Electrostatic mode matching in a disk gyroscope: limits and scaling

On the premises. A disk of radius R and thickness h has a sense mode and a drive mode of equal modal mass m, without stiffness coupling, at unbiased angular frequencies ωs > ωd. Their coordinates x and y move the rim outward by w = x cos nθ + y sin nθ, with n ≥ 2. Facing the sense antinodes θ = jπ/n are 2n rigid electrodes of angular width ξ/n, where 0 < ξ < π, so the total area is A = 2ξRh. All stand at voltage V relative to the disk, across vacuum gaps g treated as local parallel-plate capacitors without fringing. Units are SI, and Δ = ωs² − ωd². We start with a fixed static gap and small motion, |w| ≪ g, then lift these two premises one at a time.

On the area. At fixed voltage the electrostatic potential energy is U = −(ε₀AV²/2)⟨1/(g − w)⟩, where ⟨ ⟩ averages over the electrodes. On electrode j, w = (−1)^j (x cos φ + y sin φ), with φ = nθ − jπ running from −ξ/2 to ξ/2. The alternating sign cancels the term of U linear in w: this is the balance of static forces. The quadratic term is −kₑ⟨w²⟩/2, with kₑ = ε₀AV²/g³. Since ⟨sin 2φ⟩ = 0 and ⟨cos 2φ⟩ = (sin ξ)/ξ ≡ η, the modes stay uncoupled, with biased frequencies

Ωs² = ωs² − kₑ(1 + η)/(2m),
Ωd² = ωd² − kₑ(1 − η)/(2m).

These coincide at the matching voltage Vₘ:

Vₘ² = m(ωs² − ωd²)g³/(ε₀Aη).   (1)

The area that counts is Aη, the difference between the areas weighted by the two squared mode shapes. The plain area A appears in the limit η → 1, where the electrodes soften the sense mode and leave the drive mode unchanged.

On the numbers. Take a model silicon disk with g = 200 nm. Assume R = 400 µm, h = 40 µm, m = 2.0 × 10⁻⁸ kg, a covered fraction of the rim ξ/π = 0.5, a drive frequency of 6 MHz and a split of 300 Hz. All numerical results belong to this model. It has η = 0.637 and Vₘ = 8.96 V; setting η = 1 at the same area would give 7.15 V.

On dimensions. Both ε₀V² and mωd²g are forces, so V² equals mωd²g/ε₀ times a function of pure numbers, among them A/g². The parallel-plate premise makes ε₀ and A enter as a product, which fixes the third power of g. With the relative split δ = (ωs − ωd)/ωd,

Vₘ = V₀ √[δ(2 + δ)/η],   V₀² = mωd²g³/(ε₀A).

Here V₀ = 715 V and δ = 5.0 × 10⁻⁵. The voltage scales as g^(3/2) and the gap field as g^(1/2). Halving the gap lowers Vₘ to 3.17 V and the field from 44.8 to 31.7 MV/m. For in-plane modes of a given material in plane stress, m ∝ R²h and ωd ∝ 1/R. At fixed δ and ξ the thickness then cancels, and Vₘ ∝ √(g³/R).

On electrode width. Because Aη = 2Rh sin ξ, equation (1) reads Vₘ = Vmin/√(sin ξ), where Vmin is the value at ξ = π/2, with half the rim covered. For narrow electrodes,

Vₘ/Vmin = ξ^(−1/2) (1 + ξ²/12 + …),

which diverges as the area vanishes. Near full coverage the same series holds with π − ξ in place of ξ, and the divergence arises because a closed ring softens both modes equally. The regimes meet at ξ = π/2, beyond which added area softens the drive mode more than the sense mode.

A shallow minimum of 8.96 V at half coverage separates the two divergences of Vₘ, plotted against ξ/π with the leading term of each limit, for the model disk at fixed g = 200 nm and a split of 300 Hz. The narrow-electrode term is what setting η = 1 would give: it keeps falling as area is added and misses the rise toward a closed ring.

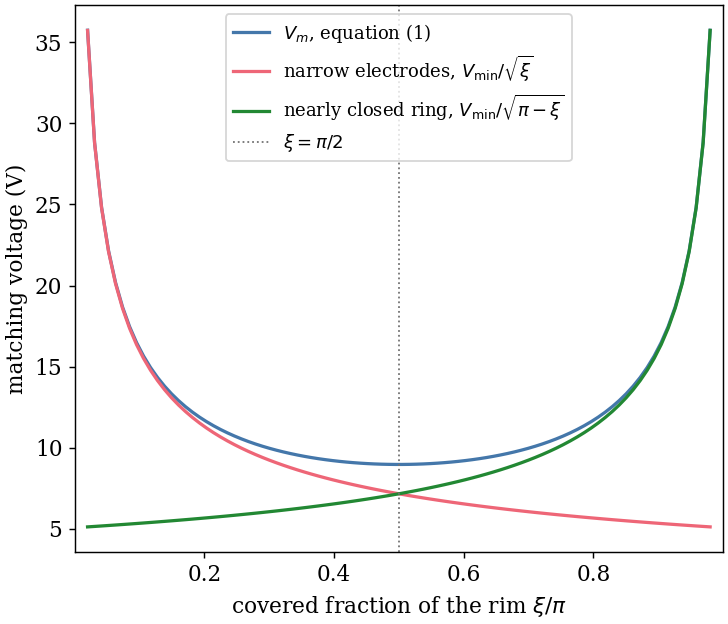

On the split. The factor √[δ(2 + δ)] has the limits

√(2δ) (1 + δ/4 + …) for δ ≪ 1,
δ (1 + 1/δ + …) for δ ≫ 1,

whose leading terms cross at δ = 2. Matching fixes kₑ = mΔ/η, so the common frequency ωₘ obeys

ωₘ² = ωd² − Δ(1 − η)/(2η).

In the model the modes meet 85.6 Hz below the unbiased drive frequency. Stability requires ωₘ² > 0, that is, (1 + δ)² < (1 + η)/(1 − η). Reaching δ = 2 therefore needs η > 4/5, and for narrow electrodes the bound becomes δ < √12/ξ to leading order. At half coverage it is δ < 1.12, short of the crossover.

On balanced forces. Balance removes the static force on the two modes, but every electrode still pulls the rim outward. Admit one static coordinate, a uniform radial expansion b, and take the disk in the (100) plane. A strain e = b/R along both in-plane cube axes, with stress-free faces, gives a normal strain −2C₁₂e/C₁₁ and an energy density Me², where M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁. The total energy is Kb²/2 with K = 2πhM. The compiled silicon values C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (Oses 2018) give K = 4.53 × 10⁷ N/m.

With kₑ evaluated at the reduced gap g − b, equilibrium is Kb = kₑ(g − b)/2, and matching still requires kₑ = mΔ/η. In terms of σ = mΔ/(ηK),

b/g = σ/(2 + σ),   V = Vₘ (1 + σ/2)^(−3/2).   (2)

For σ ≪ 1, V/Vₘ = 1 − 3σ/4 + …. The net stiffness of the expansion is K − kₑ = K(1 − σ), so the range ends in pull-in at σ = 1, where b = g/3. The model has σ = 9.86 × 10⁻⁵, b = 9.86 pm and a voltage reduction of 0.662 mV. It would reach σ = 1 at δ = 0.419, before ωₘ vanishes.

On small motion. Return to a fixed static gap, let y = Y cos ωt, and keep the fundamental harmonic. The Coriolis force follows dy/dt, so the resonant sense response, a quarter period behind that force, has the form x = X cos ωt. Let W(X, Y) be the potential energy averaged over a period. At X = 0 and drive amplitude Y = a, the drive oscillates at mω²/2 = (∂W/∂Y)/Y, and a small sense motion resonates at mω²/2 = ∂²W/∂X². These agree when W has zero second derivative at ψ = 0 along the circle X = a sin ψ, Y = a cos ψ.

The elastic part of W, ma²(ωd² + Δ sin²ψ)/4, contributes mΔa²/2. The period average of 1/(g − w) is G(φ + ψ), with G(φ) = (g² − a² sin²φ)^(−1/2). Changing ψ shifts the limits of the electrode average, so the electrostatic part contributes

−(ε₀AV²/ξ) G′(ξ/2) = −ε₀AV²ηa²/[2g³(1 − z²)^(3/2)].

Here z = (a/g) sin(ξ/2) < 1 is the fraction of the gap swept at an electrode edge. The two contributions cancel at

V = Vₘ (1 − z²)^(3/4).   (3)

For z ≪ 1, V/Vₘ = 1 − 3z²/4 + …. Toward edge contact, z → 1, this one-harmonic result becomes [2(1 − z)]^(3/4) [1 − 3(1 − z)/8 + …]. The leading corrections in (2) and (3) are equal at z² = σ, which in the model means a = 2.81 nm. An assumed amplitude of 20 nm lowers the matching voltage by 33.6 mV.

On how closely to match. For small motion and a fixed static gap, Ωs² − Ωd² = Δ(1 − V²/Vₘ²). Give the sense mode linear damping with quality factor Q, and hold the damping term at its matched value ωₘ²/Q. The squared response to a fixed force at the drive frequency is then proportional to 1/[(Ωs² − Ωd²)² + (ωₘ²/Q)²]. Relative to its peak it is

1/[1 + N²(1 − V²/Vₘ²)²],   N = QΔ/ωₘ²,

with N ≈ 2Qδ for δ ≪ η. Half power occurs at V/Vₘ = √(1 ± 1/N). For N ≫ 1 these edges lie at 1 ± 1/(2N) − 1/(8N²) + …. For N ≪ 1 the unbiased disk already gives 1 − N² + … of the peak. The crossover is N = 1, where the lower edge reaches zero voltage.

An assumed Q = 100000 puts that crossover at a split of 30 Hz and gives the model N = 10.0. Its half-power window runs from 8.50 to 9.40 V, and the voltages corrected by (2) and by (3) both lie inside it. If instead the voltage is held at the nominal Vₘ, the scaling kₑ ∝ 1/g³ places the edges at gaps g(1 ± 1/N)^(−1/3), that is, at 194 and 207 nm.